\section*{Flatness of the electron density in an electronegative core}

\subsection*{Premises and conventions}

An electronegative plasma contains negative ions as well as electrons and positive ions. The electrons and the negative ions carry charge of the same sign and sit in the same electrostatic potential, so the density profile of one constrains that of the other. We derive this constraint step by step. At each prompt, write down your answer before reading on.

Let $e>0$ be the elementary charge. Temperatures are stated in volts: a species at absolute temperature $\Theta$ has $T=k_B\Theta/e$, so that its ideal-gas pressure at number density $n$ is $p=enT$. The subscripts $e$, $-$ and $+$ denote electrons, negative ions and positive ions. A further subscript $0$ marks a value at the midplane. The premises are these.

\begin{itemize}
\item[P1.] The plasma is a steady slab, symmetric about the midplane $x=0$, and we consider $x\ge 0$. There is no magnetic field. The electric field is $E=-d\phi/dx$, and the zero of potential is chosen so that $\phi(0)=0$.
\item[P2.] There is one species of negative ion and one of positive ion, each singly charged. All densities are positive and differentiable.
\item[P3.] The electrons and the negative ions have isotropic ideal-gas pressures and uniform temperatures, with $T_e>T_-$.
\item[P4.] The electrons and the negative ions are in Boltzmann equilibrium: for each of them, inertia and friction are omitted from the momentum balance.
\item[P5.] The plasma is quasi-neutral, $n_+=n_e+n_-$, and $n_+$ decreases strictly with distance from the midplane.
\end{itemize}

We define the temperature ratio $\gamma$ and the local electronegativity $\alpha$ by
\begin{equation}
\gamma=\frac{T_e}{T_-}>1,\qquad \alpha(x)=\frac{n_-(x)}{n_e(x)},
\label{eq:defs}
\end{equation}
and take $\alpha_0>1$. The \emph{core} is the interval around the midplane in which P1--P5 hold and $\alpha\ge 1$.

\subsection*{From force balance to the Boltzmann factor}

Let $s$ stand for either negative species, with particle mass $m_s$, flow velocity $u_s$ and frequency $\nu_s$ of momentum loss to a gas at rest. Its steady fluid momentum balance, per unit volume, is
\begin{equation}
m_s n_s u_s\frac{du_s}{dx}=-e n_s E-\frac{dp_s}{dx}-m_s n_s\nu_s u_s .
\label{eq:momentum}
\end{equation}
The left side is the inertia. The terms on the right are the electric force on particles of charge $-e$, the pressure force and the friction.

\begin{quote}
\textbf{Stop and predict.} Suppose the potential falls away from the midplane. Which way does the electric force on a negative particle point? Under P4, must the density of such particles rise or fall outward?
\end{quote}

A falling potential means $E>0$, so the force $-eE$ points toward the midplane. Under P4 the pressure force is the one term left to balance it, and it must point outward. The pressure therefore falls outward, and at uniform temperature so does the density.

To turn this into a formula, remove the inertia and the friction from \eqref{eq:momentum}. Insert $E=-d\phi/dx$ and $p_s=en_sT_s$, and use P3 to take $T_s$ outside the derivative:
\begin{equation}
0=e n_s\frac{d\phi}{dx}-eT_s\frac{dn_s}{dx}.
\label{eq:balance}
\end{equation}
By P2 we may divide by $en_sT_s$, which gives
\begin{equation}
\frac{d\ln n_s}{dx}=\frac{1}{T_s}\frac{d\phi}{dx}.
\label{eq:slope}
\end{equation}
Integration from the midplane, where $\phi=0$, to the point $x$ yields $\ln(n_s/n_{s0})=\phi/T_s$. Written out for the two species, this is
\begin{equation}
n_e=n_{e0}\exp\left(\frac{\phi}{T_e}\right),\qquad
n_-=n_{-0}\exp\left(\frac{\phi}{T_-}\right).
\label{eq:boltzmann}
\end{equation}
Both densities fall where $\phi$ falls, as predicted. The masses have dropped out, because they stood in the two terms that P4 removes.

\subsection*{Eliminating the potential}

\begin{quote}
\textbf{Stop and predict.} Both exponentials in \eqref{eq:boltzmann} contain the same $\phi$. At a point where $n_-$ has fallen by a factor of $10$, has $n_e$ fallen by a factor of $10$, of $10/\gamma$, or of $10^{1/\gamma}$?
\end{quote}

Solve each of the two relations for the potential and equate the results:
\begin{equation}
\phi=T_e\ln\frac{n_e}{n_{e0}}=T_-\ln\frac{n_-}{n_{-0}}.
\label{eq:common}
\end{equation}
Divide by $T_e$ and use $T_-/T_e=1/\gamma$:
\begin{equation}
\ln\frac{n_e}{n_{e0}}=\frac{1}{\gamma}\ln\frac{n_-}{n_{-0}}.
\label{eq:logs}
\end{equation}
Taking the exponential of both sides gives the central result,
\begin{equation}
\boxed{\;\frac{n_e}{n_{e0}}=\left(\frac{n_-}{n_{-0}}\right)^{1/\gamma}\;}
\label{eq:power}
\end{equation}
The third choice was right: the temperature ratio divides the logarithm of the density ratio. The derivation used P1--P4 and made no assumption about the shape of $n_-(x)$. Equation \eqref{eq:power} therefore holds point by point for any profile that is compatible with those premises.

\subsection*{The potential drop}

Define the depletion factor $K$ of the negative ions and the potential drop $U$ from the midplane by
\begin{equation}
K=\frac{n_{-0}}{n_-},\qquad U=\phi(0)-\phi(x)=-\phi .
\label{eq:KU}
\end{equation}

\begin{quote}
\textbf{Stop and predict.} The depletion factor $K$ and the ion temperature $T_-$ are held fixed while $T_e$ is doubled. Does $U$ double, halve or stay the same?
\end{quote}

It stays the same. The second form of the potential in \eqref{eq:common} contains no electron quantity, and with \eqref{eq:KU} it reads
\begin{equation}
\boxed{\;U=T_-\ln\frac{n_{-0}}{n_-}=T_-\ln K\;}
\label{eq:drop}
\end{equation}
With $T_-$ in volts, $U$ is in volts. Each further tenfold fall of $n_-$ adds the same amount, $T_-\ln 10$, to the drop. The field follows from \eqref{eq:slope}, applied to each species in turn:
\begin{equation}
E=-T_-\frac{d\ln n_-}{dx}=-T_e\frac{d\ln n_e}{dx}.
\label{eq:field}
\end{equation}
This equation shows why the electron profile is the flatter one. An electron and a negative ion feel the same electric force. The pressure force per particle is $-eT_s\,d\ln n_s/dx$, so the electrons, being $\gamma$ times hotter, balance that electric force with a logarithmic slope $\gamma$ times smaller.

\subsection*{A bound on the nonuniformity}

We measure the departure from uniformity by the fractional fall $\delta$ of the electron density. By \eqref{eq:power} and \eqref{eq:drop},
\begin{equation}
\delta=1-\frac{n_e}{n_{e0}}=1-\exp(-y),\qquad y=\frac{U}{T_e}=\frac{\ln K}{\gamma}.
\label{eq:delta}
\end{equation}
Take $K\ge1$, so that $y\ge 0$.

\begin{quote}
\textbf{Stop and predict.} The first term of the Taylor series of $\delta$ is $y$. Does this term overestimate or underestimate the fall of the electron density, and by how much at most?
\end{quote}

Write $\delta$ as an integral:
\begin{equation}
\delta=\int_0^y\exp(-t)\,dt .
\label{eq:integral}
\end{equation}
For $t\ge0$ the integrand is at most $1$. It is also at least $1-t$, because a convex function lies on or above its tangent, here the tangent at $t=0$. Integrating these two inequalities from $0$ to $y$ gives
\begin{equation}
y-\frac{y^2}{2}\le\delta\le y=\frac{\ln K}{\gamma}.
\label{eq:bounds}
\end{equation}
The first term overestimates the fall, and it does so by at most $y^2/2$. The statement that the electron density is almost uniform now has a definite meaning: its fractional fall does not exceed $(\ln K)/\gamma$, which is small when $\ln K\ll\gamma$. It is the logarithm of the depletion factor that has to be small compared with $\gamma$, so $K$ itself may be large.

We can also ask how much depletion a given tolerance $\varepsilon$, with $0<\varepsilon<1$, allows. The condition $\delta\le\varepsilon$ means $K^{-1/\gamma}\ge1-\varepsilon$. Raising both sides to the power $-\gamma$ reverses the inequality:
\begin{equation}
K\le(1-\varepsilon)^{-\gamma}.
\label{eq:tolerance}
\end{equation}
To halve the electron density, for instance, the negative-ion density would have to fall by the factor $2^{\gamma}$.

\subsection*{What quasi-neutrality adds}

We now bring in P5. With \eqref{eq:boltzmann}, it makes the positive-ion density a function of the potential:
\begin{equation}
n_+=n_{e0}\exp\left(\frac{\phi}{T_e}\right)+n_{-0}\exp\left(\frac{\phi}{T_-}\right)=n_e(1+\alpha).
\label{eq:neutral}
\end{equation}

\begin{quote}
\textbf{Stop and predict.} When $n_+$ falls by a small amount, $n_e+n_-$ must fall by the same amount. The electrons make up the fraction $1/(1+\alpha)$ of the negative charge. Do they also supply that fraction of the fall?
\end{quote}

They supply less. Differentiate \eqref{eq:neutral}, and use $n_-=\alpha n_e$ and $1/T_-=\gamma/T_e$:
\begin{equation}
\frac{dn_+}{d\phi}=\frac{n_e}{T_e}+\frac{n_-}{T_-}=\frac{n_e}{T_e}\,(1+\gamma\alpha).
\label{eq:response}
\end{equation}
This derivative is positive. Since $n_+$ decreases outward by P5, so does $\phi$. Hence $U\ge0$ and $K\ge1$ throughout the core, which is the condition under which we proved \eqref{eq:bounds}. Dividing $dn_e/d\phi=n_e/T_e$ by \eqref{eq:response} gives the share of the electrons, and the remainder is the share of the negative ions:
\begin{equation}
\frac{dn_e}{dn_+}=\frac{1}{1+\gamma\alpha},\qquad
\frac{dn_-}{dn_+}=\frac{\gamma\alpha}{1+\gamma\alpha}.
\label{eq:shares}
\end{equation}
Each species contributes in proportion to its density divided by its temperature. In the core, where $\alpha\ge1$, the electrons supply at most the fraction $1/(1+\gamma)$ of any fall in $n_+$.

The same derivative relates the potential to the positive-ion profile. Dividing $n_+=n_e(1+\alpha)$ by \eqref{eq:response}, we find
\begin{equation}
\frac{d\phi}{d\ln n_+}=T_e\,\frac{1+\alpha}{1+\gamma\alpha}
=T_-\left(1+\frac{\gamma-1}{1+\gamma\alpha}\right).
\label{eq:teff}
\end{equation}
The last form follows from $T_e=\gamma T_-$ and $\gamma+\gamma\alpha=(1+\gamma\alpha)+(\gamma-1)$. For $\alpha\ge1$ the fraction inside the bracket is positive and at most $(\gamma-1)/(\gamma+1)$, which is less than $1$. The derivative thus lies between $T_-$ and $2T_-$. Integration over $\ln n_+$ from a point $x>0$ of the core to the midplane gives
\begin{equation}
T_-\ln\frac{n_{+0}}{n_+}<U<2T_-\ln\frac{n_{+0}}{n_+}.
\label{eq:bracket}
\end{equation}
In a plasma without negative ions we would set $\alpha=0$ in \eqref{eq:teff}, and the same fall of $n_+$ would require the drop
\begin{equation}
U_{\mathrm{ep}}=T_e\ln\frac{n_{+0}}{n_+}.
\label{eq:positive}
\end{equation}
By \eqref{eq:bracket}, the negative ions reduce the drop by a factor $U_{\mathrm{ep}}/U$ that lies between $\gamma/2$ and $\gamma$.

\subsection*{A bound for the whole core}

\begin{quote}
\textbf{Stop and predict.} If $n_e$ were strictly uniform, $\alpha$ would reach $1$ at $K=\alpha_0$. Given \eqref{eq:power}, does it reach $1$ at a larger or a smaller value of $K$?
\end{quote}

It reaches $1$ at a larger value, because the electron density falls too. Dividing $n_-=n_{-0}/K$ by $n_e=n_{e0}K^{-1/\gamma}$ gives
\begin{equation}
\alpha=\alpha_0\,K^{-(\gamma-1)/\gamma}.
\label{eq:alpha}
\end{equation}
Since $\gamma>1$, this decreases as $K$ grows. The condition $\alpha\ge1$ is therefore equivalent to $K\le K_*$, where
\begin{equation}
K_*=\alpha_0^{\gamma/(\gamma-1)}>\alpha_0 .
\label{eq:kstar}
\end{equation}
Insert $K_*$ into \eqref{eq:drop} and \eqref{eq:power}. Every point of the core then satisfies
\begin{equation}
U\le U_*=\frac{T_e\ln\alpha_0}{\gamma-1},\qquad
\frac{n_e}{n_{e0}}\ge\alpha_0^{-1/(\gamma-1)},
\label{eq:core}
\end{equation}
with equality at the edge if the premises hold all the way out to $\alpha=1$. With \eqref{eq:bounds}, it follows that
\begin{equation}
\delta\le\frac{\ln\alpha_0}{\gamma-1}
\label{eq:coredelta}
\end{equation}
throughout the core. The two numbers $\alpha_0$ and $\gamma$ thus bound the nonuniformity of the electrons, whatever the width of the core and the absolute densities.

\subsection*{What the equilibrium premise demands}

To put a size on the friction that P4 omits for the negative ions, restore that term in \eqref{eq:momentum}. Keep P1--P3, continue to omit inertia, and leave the electrons in Boltzmann equilibrium.

\begin{quote}
\textbf{Stop and predict.} The negative ions drift toward the midplane through the gas. For the same $K$, is the potential drop larger or smaller than $T_-\ln K$?
\end{quote}

It is larger. Friction on an inward flow points outward, so the electric force must now balance both pressure and friction. Dividing the momentum balance by $en_-T_-$ gives
\begin{equation}
\frac{d\ln n_-}{dx}=\frac{1}{T_-}\frac{d\phi}{dx}-\frac{u_-}{D_-},\qquad
D_-=\frac{eT_-}{m_-\nu_-},
\label{eq:friction}
\end{equation}
where $D_-$ is the diffusion coefficient of the negative ions. Define the pure number
\begin{equation}
J=-\int_0^x\frac{u_-}{D_-}\,dx',
\label{eq:J}
\end{equation}
which is positive for inward flow. Integration of \eqref{eq:friction} from the midplane gives $-\ln K=-U/T_-+J$. Solving for $U$ and inserting the result into $n_e=n_{e0}\exp(-U/T_e)$, we obtain
\begin{equation}
U=T_-(\ln K+J),\qquad
\frac{n_e}{n_{e0}}=K^{-1/\gamma}\exp\left(-\frac{J}{\gamma}\right).
\label{eq:corrected}
\end{equation}
Friction changes the drop \eqref{eq:drop} by the fraction $J/\ln K$, and it multiplies the electron density \eqref{eq:power} by $\exp(-J/\gamma)$. Omitting it therefore causes a small relative error in the drop when $|J|\ll\ln K$, and in the electron density when $|J|\ll\gamma$. Premise P4 corresponds to $J=0$, to which we now return.

\subsection*{Numerical illustration: an HBr gate-etch plasma}

Consider a model of an HBr gate-etch plasma with $\gamma=40$, in which $\mathrm{Br}^-$ is taken as the one negative ion. We assume an electron temperature of 2 V and a central electronegativity $\alpha_0=20$, and we assume that P1--P5 hold out to $\alpha=1$. The results below belong to this model. The negative-ion temperature is $T_-=T_e/\gamma$, which is 50 mV, or 580 K.

\begin{quote}
\textbf{Stop and predict.} Use \eqref{eq:drop} and \eqref{eq:bounds} to estimate the potential drop and the fractional fall of $n_e$ at the point where $n_-$ has fallen by a factor of 10.
\end{quote}

Equation \eqref{eq:drop} gives a drop of 115 mV, so that $y=0.0576$. By \eqref{eq:bounds}, the fall of the electron density lies between 5.591\% and 5.756\%. The power law \eqref{eq:power} gives 5.594\%, inside this interval. At the same point the negative ions have lost 90\% of their central density.

The table follows the core from the midplane to its edge at $K_*=21.6$. Its columns come from \eqref{eq:drop}, \eqref{eq:power} and \eqref{eq:alpha}, and from \eqref{eq:neutral} in the form $n_+/n_{+0}=(n_e/n_{e0})(1+\alpha)/(1+\alpha_0)$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$K$ & $U$ (mV) & $n_e/n_{e0}$ & $\alpha$ & $n_+/n_{+0}$ \\
\hline
1 & 0 & 1 & 20 & 1 \\
2 & 34.7 & 0.983 & 10.2 & 0.523 \\
10 & 115 & 0.944 & 2.12 & 0.140 \\
21.6 & 154 & 0.926 & 1 & 0.0882 \\
\hline
\end{tabular}
\end{center}

At the edge the positive-ion density has fallen by a factor of 11.3. Without negative ions, \eqref{eq:positive} would require a drop of 4.86 V for that fall. This is 31.6 times the drop in the table, a ratio between $\gamma/2$ and $\gamma$, as \eqref{eq:bracket} demands.

Across the whole model core, the negative-ion density falls by a factor of 21.6 over a potential drop of 154 mV. The electron density falls by 7.39\%, below the bound of 7.68\% set by \eqref{eq:coredelta}.

How does each density fall on the way from the midplane to the edge of the core? The figure shows \eqref{eq:boltzmann} and \eqref{eq:neutral}, in units of $n_{e0}$, against the drop $U$ for $\gamma=40$, $T_e=2$ V and $\alpha_0=20$. On the logarithmic axis both negative species follow straight lines, but the electron line is $\gamma$ times less steep, so the negative ions supply nearly all of the fall in $n_+$ up to the edge at $U_*=154$ mV, where the two lines meet.

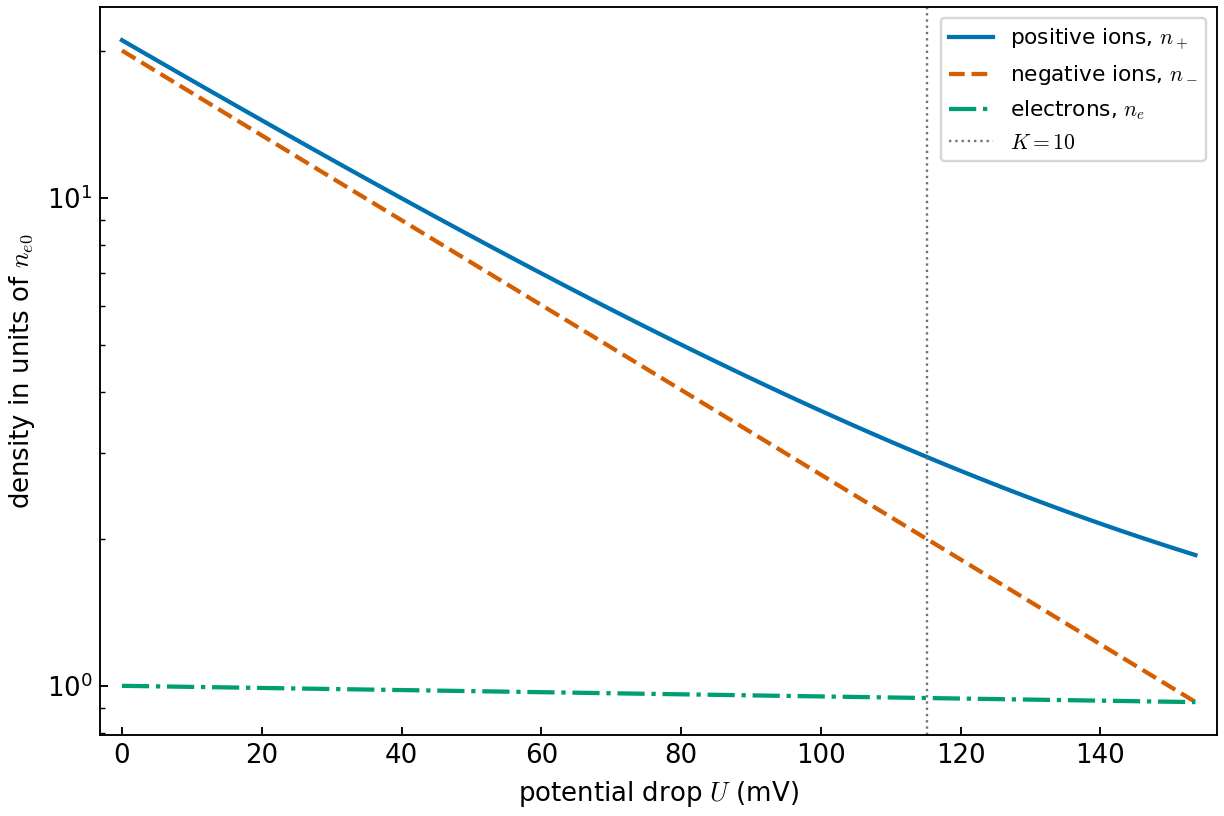

